## Problem

I place one electron in a model linear triple quantum dot in a semiconductor channel. There is one orbital per dot, and the orbitals are orthonormal. Neighbouring dots have an assumed tunnel coupling $\tau$ = 0.2 meV, and a gate raises the level of dot 1 by $\Delta$ = 0.05 meV. Energies are counted from the common level of the undetuned dots. With $x=\Delta/\tau$ the Hamiltonian is $H=\tau(A+xB)$, where

$$A=-\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad B=\begin{pmatrix}1&0&0\\0&0&0\\0&0&0\end{pmatrix}.$$

$A$ is the three-level Hückel matrix of allyl, in units of $\tau$ and with negative coupling.

1. Which orders of the parameters and multipliers fix a constrained energy to a given order?
2. Find the ground energy through orders 3 and 4 in $x$ from the normalisation-constrained Rayleigh quotient.
3. Compare with diagonalisation, and with the energy expression without its constraint term.

## Solution

### The rule

I take $L(x,t,m)=E(x,t)+m\,e(x,t)$, smooth in $x$ and $t$, with a stationary point $t_*(x),m_*(x)$ that is smooth in $x$. Stationarity in $m$ gives $e(x,t_*)=0$, so $L=E$ there. For trial values $t_*+\delta t$, $m_*+\delta m$, the terms linear in the errors vanish. Since $L$ is linear in $m$, there is no $\delta m^2$ term:

$$L-E_*=\tfrac12\,\delta t\,L_{tt}\,\delta t+\delta m\,e_t\,\delta t+O(\delta t^3)+O(\delta m\,\delta t^2).$$

- With $t$ and $m$ both kept through order $n$, both errors are $O(x^{n+1})$ and $L-E_*=O(x^{2n+2})$. The energy is right through order $2n+1$.
- With $t$ kept through order $n+1$ and $m$ through order $n$, the mixed term gives $L-E_*=O(x^{2n+3})$. The energy is right through order $2n+2$.

So the multipliers through order $n$ serve up to order $2n+2$, provided that the parameters are known through order $n+1$.

### Orders of the vector and the multiplier

On $c^{\mathsf T}c=1$ the Rayleigh quotient equals its numerator, so in units of $\tau$ I use

$$L=c^{\mathsf T}(A+xB)c+m\,(c^{\mathsf T}c-1).$$

Stationarity gives $(A+xB+m)c=0$, so $m=-E/\tau$. The lowest level of $A$ is nondegenerate, which makes the branch smooth near $x=0$. I expand $c=c_0+xc_1+x^2c_2+\dots$ and $m=m_0+xm_1+\dots$:

$$(A+m_0)c_0=0,\qquad (A+m_0)c_1=-(B+m_1)c_0,$$
$$(A+m_0)c_2=-(B+m_1)c_1-m_2c_0.$$

Normalisation adds $c_0^{\mathsf T}c_1=0$ and $2c_0^{\mathsf T}c_2+c_1^{\mathsf T}c_1=0$. Projection on $c_0$ gives the multipliers, and I choose $c_0$ positive:

$$m_0=\sqrt2,\quad m_1=-\tfrac14,\quad m_2=-c_0^{\mathsf T}Bc_1=\tfrac{5\sqrt2}{64},$$
$$c_0=\tfrac12\begin{pmatrix}1\\\sqrt2\\1\end{pmatrix},\quad c_1=\tfrac1{32}\begin{pmatrix}-5\sqrt2\\2\\3\sqrt2\end{pmatrix},\quad c_2=\tfrac1{512}\begin{pmatrix}23\\-17\sqrt2\\-25\end{pmatrix}.$$

Here $m_2$ makes the equation for $c_2$ solvable. It does not enter the energy formulas below.

### Energy coefficients

I write $E=\tau\sum_k\varepsilon_kx^k$ and collect powers of $x$ in $L$. The first two coefficients are $\varepsilon_0=-\sqrt2$ and $\varepsilon_1=c_0^{\mathsf T}Bc_0=\tfrac14$. Then $c_1$ and $m_1$ give

$$\varepsilon_2=c_1^{\mathsf T}(A+m_0)c_1+2c_0^{\mathsf T}Bc_1=\tfrac{5\sqrt2}{64}-\tfrac{5\sqrt2}{32}=-\tfrac{5\sqrt2}{64},$$
$$\varepsilon_3=c_1^{\mathsf T}(B+m_1)c_1=\tfrac{25}{512}-\tfrac{9}{512}=\tfrac1{32}.$$

Adding $c_2$, with the multiplier still cut after $m_1$, gives

$$\varepsilon_4=c_2^{\mathsf T}(A+m_0)c_2+2c_1^{\mathsf T}(B+m_1)c_2=\tfrac{52\sqrt2}{8192}-\tfrac{59\sqrt2}{8192}=-\tfrac{7\sqrt2}{8192}.$$

### Numbers

Here $x$ = 0.250. The reference is $\tau$ times the lowest root of

$$\varepsilon^3-x\varepsilon^2-2\varepsilon+x=0,$$

which gives $E$ = -0.2716277 meV. Each row sums the series through the order that the rule guarantees.

| $c$ through | $m$ through | $E$ through | $E$ (meV) | $E$ minus reference (meV) |
|---|---|---|---|---|
| 0 | 0 | 1 | -0.2703427 | 0.0013 |
| 1 | 0 | 2 | -0.2717238 | −9.6 × 10⁻⁵ |
| 1 | 1 | 3 | -0.2716261 | 1.6 × 10⁻⁶ |
| 2 | 1 | 4 | -0.2716271 | 6.8 × 10⁻⁷ |

Now I drop the constraint term and keep $\tilde c=c_0+xc_1$. Since $\tilde c^{\mathsf T}\tilde c-1=\tfrac{9}{128}x^2$,

$$\tau\,\tilde c^{\mathsf T}(A+xB)\tilde c=\tau\left[\sum_{k=0}^{3}\varepsilon_kx^k-\left(\sqrt2-\tfrac x4\right)\tfrac{9x^2}{128}\right].$$

This equals -0.2728142 meV and misses the reference by −0.0012 meV. The error now starts at order 2, although the vector is the one that gave order 3 with the constraint term.

The absolute energy error relative to diagonalisation is plotted against the detuning $\Delta$ on logarithmic axes, with $\tau$ = 0.2 meV held fixed, for the series through orders 2, 3 and 4 and for $\tilde c$ without the constraint term. Towards small $\Delta$ the curves fall more steeply with each order kept. The curve without the constraint term falls most slowly and lies above the others over the whole range.

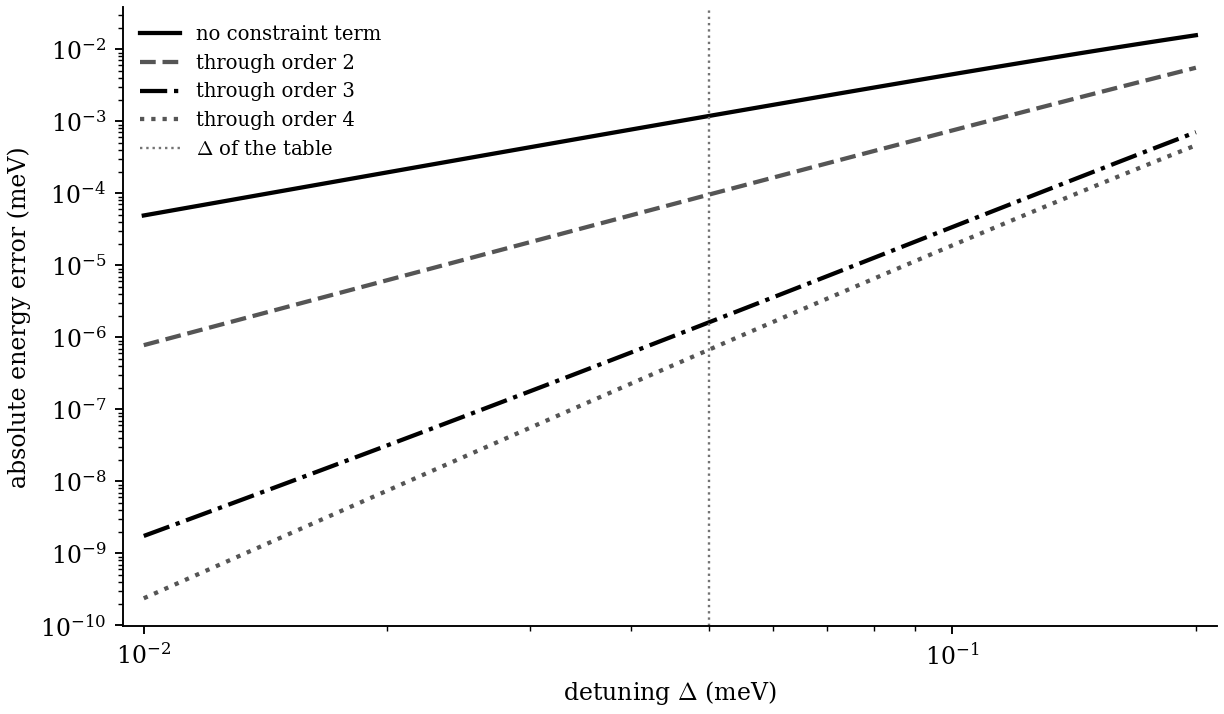

**Result:** the ground energy is -0.2716261 meV through third order and -0.2716271 meV through fourth order, both with the multiplier cut after first order.